# Critical peel speed in elastomer transfer printing

An elastomer stamp lifts a thin die (the coupon) from a donor wafer and later leaves it on a receiver wafer. In both steps two interfaces compete: stamp to coupon, and coupon to wafer. This page derives the peel speed at which the separating interface changes.

## Result

Let the stamp interface have the toughness

$$\Gamma(v)=G_0\left[1+\left(\frac{v}{v_0}\right)^n\right],\qquad G_0,\,v_0,\,n>0,$$

and let the coupon-to-wafer interface have a constant toughness $G_s>G_0$. The critical speed is

$$v_c=v_0\left(\frac{G_s-G_0}{G_0}\right)^{1/n}.$$

Steady peeling at $v>v_c$ takes the coupon along with the stamp. Steady peeling at $v<v_c$ leaves it on the wafer.

## Premises and conventions

1. **Speed.** $v$ is the speed of the separation front relative to the wafer. The front moves in the direction $+x$.
2. **Toughness.** The toughness of an interface is the energy spent per unit area of new separation at front speed $v$. All rate dependence sits in $\Gamma(v)$.
3. **Stamp.** The stamp is a flexible strip of width $w$, equal to the coupon width. It is inextensible and bends elastically. The part still bonded lies flat.
4. **Load.** A force $F$ pulls the free arm at a fixed peel angle $\theta$, with $0<\theta\le\pi$, measured from the surface already bared. The line force is $f=F/w$. The grip moves so that $\theta$ stays constant.
5. **Coupon.** The coupon is elastic, stays intact and has no residual stress. It is long compared with the bent zone found in step 1.
6. **Omitted energies.** Weight and kinetic energy are left out of the balance.
7. **Starter cracks.** At the leading edge of the coupon each interface has a crack across the full width. While neither crack has run ahead, both receive the same energy release rate $G$, equal to its steady value.

## Step 1: the bent zone has a constant energy

Let $s$ be the arc length along the arm, counted from the front towards the grip. Let $\psi(s)$ be the angle between the local tangent and the direction of the pull. The arm leaves the front tangentially to the surface, so $\psi(0)=\theta$. Far from the front it is straight and lies along the pull, so $\psi\to0$.

Let $B$ be the bending stiffness per unit width. The bending energy minus the work term of the pull is, per unit width,

$$\int\left[\frac{B}{2}\psi'^2-f\cos\psi\right]ds .$$

Equilibrium makes this integral stationary. Its Euler–Lagrange equation is

$$\lambda^2\psi''=\sin\psi,\qquad \lambda=\sqrt{B/f}.$$

Multiply by $\psi'$ and integrate. The conditions $\psi\to0$ and $\psi'\to0$ far from the front fix the constant:

$$\frac{\lambda^2}{2}\psi'^2=1-\cos\psi=2\sin^2\frac{\psi}{2}.$$

Since $\psi$ falls from $\theta$ to zero, the negative root applies:

$$\lambda\psi'=-2\sin\frac{\psi}{2}.$$

Separation of variables then gives the profile

$$\tan\frac{\psi}{4}=\tan\frac{\theta}{4}\;e^{-s/\lambda}.$$

The bend therefore decays over the length $\lambda$. Its energy per unit width follows by changing the integration variable from $s$ to $\psi$:

$$U=\int_0^\infty\frac{B}{2}\psi'^2\,ds=\frac{B}{\lambda}\int_0^\theta\sin\frac{\psi}{2}\,d\psi=2\sqrt{Bf}\left(1-\cos\frac{\theta}{2}\right).$$

This energy is finite and does not depend on the position of the front. In steady peeling, at constant $f$, the bent zone moves along without storing or releasing energy.

The calculation applies to both ways of separating. If the stamp leaves the coupon behind, $B$ is the stiffness of the stamp. If the coupon comes along, $B$ is the stiffness of the stamp with the coupon on it. The value of $U$ differs between the two cases, but $dU=0$ holds in each.

## Step 2: the energy release rate

Let the front advance by $da$. The bent zone moves by $da$ along $+x$, and a length $da$ is added to the straight part of the arm. That part points along $(-\cos\theta,\sin\theta)$. The grip therefore moves by

$$d\mathbf r=(1-\cos\theta,\;\sin\theta)\,da .$$

The line force is $\mathbf f=f(-\cos\theta,\sin\theta)$. Its work is

$$\mathbf f\cdot d\mathbf r=f\left(-\cos\theta+\cos^2\theta+\sin^2\theta\right)da=f(1-\cos\theta)\,da .$$

Because $dU=0$, all this work is available for separation:

$$G=\frac{F}{w}(1-\cos\theta).$$

The stiffness $B$ has dropped out. At a given force and angle, both interfaces are thus offered the same $G$.

For a right-angle peel, $\theta=\pi/2$ and $G=F/w$. The grip then rises at speed $v$ while it also travels at speed $v$ along $x$.

## Step 3: how each interface responds to a given $G$

**Stamp interface.** Steady advance requires $G=\Gamma(v)$. For $G>G_0$ this can be solved for the speed:

$$V(G)=v_0\left(\frac{G-G_0}{G_0}\right)^{1/n}.$$

For $G\le G_0$ the front has no positive speed. The derivative

$$\frac{d\Gamma}{dv}=\frac{nG_0}{v_0}\left(\frac{v}{v_0}\right)^{n-1}$$

is positive for $v>0$, so a larger $G$ above $G_0$ gives a faster front.

**Coupon-to-wafer interface.** Its toughness does not depend on speed, which leaves three cases:

- For $G<G_s$ the front stands still.
- For $G=G_s$ it can advance steadily at any speed, so the imposed speed sets its motion.
- For $G>G_s$ more energy is supplied than separation consumes, and no steady balance exists.

The function $\Gamma$ rises continuously from $G_0<G_s$ at $v=0$ and grows without bound. It therefore equals $G_s$ at one speed and no other. That speed is

$$v_c=V(G_s)=v_0\left(\frac{G_s-G_0}{G_0}\right)^{1/n}.$$

## Step 4: which front leads

Impose a front speed $v$. There are two candidate steady states, and each must be checked against the other interface.

**Candidate A: the stamp interface separates.** The state needs $G=\Gamma(v)$. The coupon-to-wafer crack must stand still at this load, which requires $\Gamma(v)<G_s$. Because $\Gamma$ increases with speed, this is the condition $v<v_c$.

Once the stamp front has passed, the coupon lies flat on the wafer with nothing pulling on it. The crack below it receives no energy, and the coupon stays.

**Candidate B: the coupon-to-wafer interface separates.** The state needs $G=G_s$. At this load the stamp crack would run at $V(G_s)=v_c$. It falls behind the leading front if $v_c<v$. If $v_c>v$, it overtakes that front, and candidate B fails.

Once the stamp crack has fallen behind by many lengths $\lambda$, it sits in the straight part of the arm. The coupon there is unbent and carries no load, so further separation from the stamp would release no energy. The stamp crack stops, and the coupon leaves with the stamp.

The two conditions exclude each other:

| Imposed speed | Steady state | Energy release rate | Coupon |
|---|---|---|---|
| $v<v_c$ | A | $\Gamma(v)$ | stays on the wafer |
| $v>v_c$ | B | $G_s$ | goes with the stamp |

This proves the result. At $v=v_c$ both interfaces balance at the same load, and the premises do not select one of them.

## Consequences

**Peel force.** The two rows of the table combine into

$$F(v)=\frac{w}{1-\cos\theta}\,\min\left[\Gamma(v),\,G_s\right].$$

The force rises with speed up to $v_c$ and is constant above it. The angle changes the force but leaves $v_c$ unchanged.

**Sensitivity to the wafer bond.** Take the logarithm of $v_c$ and differentiate at fixed $G_0$, $v_0$ and $n$:

$$S=\frac{d\ln v_c}{d\ln G_s}=\frac{G_s}{n\,(G_s-G_0)}.$$

A small relative change of $G_s$ is multiplied by $S$ in the critical speed. The factor diverges as $G_s$ approaches $G_0$ from above.

**A complete transfer.** Let the coupon adhere to the donor with toughness $G_d>G_0$ and to the receiver with toughness $G_r>G_0$. Inserting each value for $G_s$ gives two critical speeds, $v_d$ and $v_r$. The transfer needs

$$v_{\text{pick}}>v_d,\qquad v_{\text{print}}<v_r .$$

Both conditions can be met for either order of $G_d$ and $G_r$, because the two peel speeds are chosen separately. One common speed suffices if $v_d<v_r$, which is equivalent to $G_d<G_r$.

## Numerical illustration: an InP laser coupon on a silicon photonic wafer

Consider a model InP laser coupon that is picked from its donor and printed on a silicon photonic wafer. It is 1.5 mm long in the peel direction and 0.05 mm wide. Both peels are made at a right angle. The chosen front speeds are 50 mm/s for picking and 0.2 mm/s for printing.

The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Stamp toughness at zero speed, $G_0$ | 0.12 J/m² |
| Reference speed, $v_0$ | 0.5 mm/s |
| Exponent, $n$ | 0.6 |
| Coupon-to-donor toughness, $G_d$ | 0.9 J/m² |
| Coupon-to-receiver toughness, $G_r$ | 0.45 J/m² |
| Bending stiffness per width, stamp with coupon | 10⁻⁸ N m |
| Bending stiffness per width, stamp alone | 2 × 10⁻⁹ N m |

The results below belong to this model.

**Picking.** The donor ratio is $(G_d-G_0)/G_0=$ 6.50. The critical speed is

$v_d=$ 11.3 mm/s.

The chosen picking speed is higher, so the coupon leaves the donor. At that speed the stamp interface would need 2.02 J/m², more than the donor bond requires. The peel force is $wG_d=$ 4.50 × 10⁻⁵ N, and the front crosses the coupon in 0.0300 s.

**Printing.** The receiver ratio is $(G_r-G_0)/G_0=$ 2.75. The critical speed is

$v_r=$ 2.70 mm/s.

The chosen printing speed is lower, so the stamp releases the coupon onto the silicon photonic wafer. The stamp interface now needs 0.189 J/m², less than the receiver bond can hold. The peel force is $w\Gamma(v_{\text{print}})=$ 9.46 × 10⁻⁶ N, and the front crosses the coupon in 7.50 s.

**Check of the long-coupon premise.** The bending length $\lambda=\sqrt{B/f}$ is 0.105 mm during picking and 0.103 mm during printing. Both are less than a tenth of the coupon length.

**Choice of speeds.** Here $G_r<G_d$ and therefore $v_r<v_d$. No single speed can perform both steps, whereas the two chosen speeds complete the transfer. At the receiver the sensitivity is $S=$ 2.27, so a bond weaker by a small fraction lowers the permitted printing speed by 2.27 times that fraction.

Which interface gives way at each of the two chosen speeds? The plot compares the stamp toughness $\Gamma(v)$, for $G_0=$ 0.12 J/m², $v_0=$ 0.5 mm/s and $n=$ 0.6, with the constant toughnesses of the donor and receiver bonds, which it crosses at $v_d$ and $v_r$. At the printing speed the stamp curve lies below the receiver line, so the stamp lets go of the coupon; at the picking speed it lies above the donor line, so the donor bond gives way.

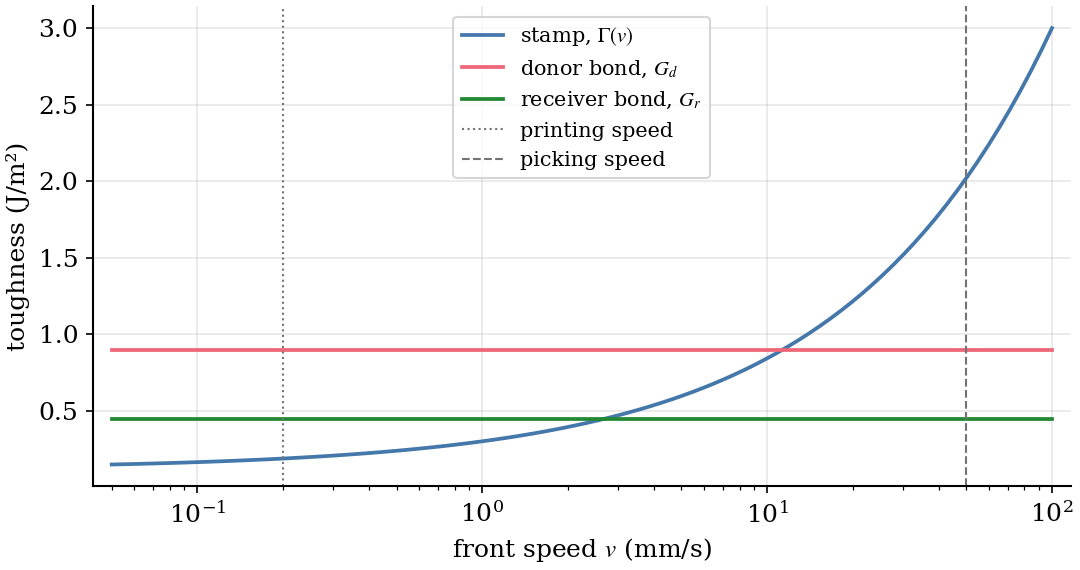

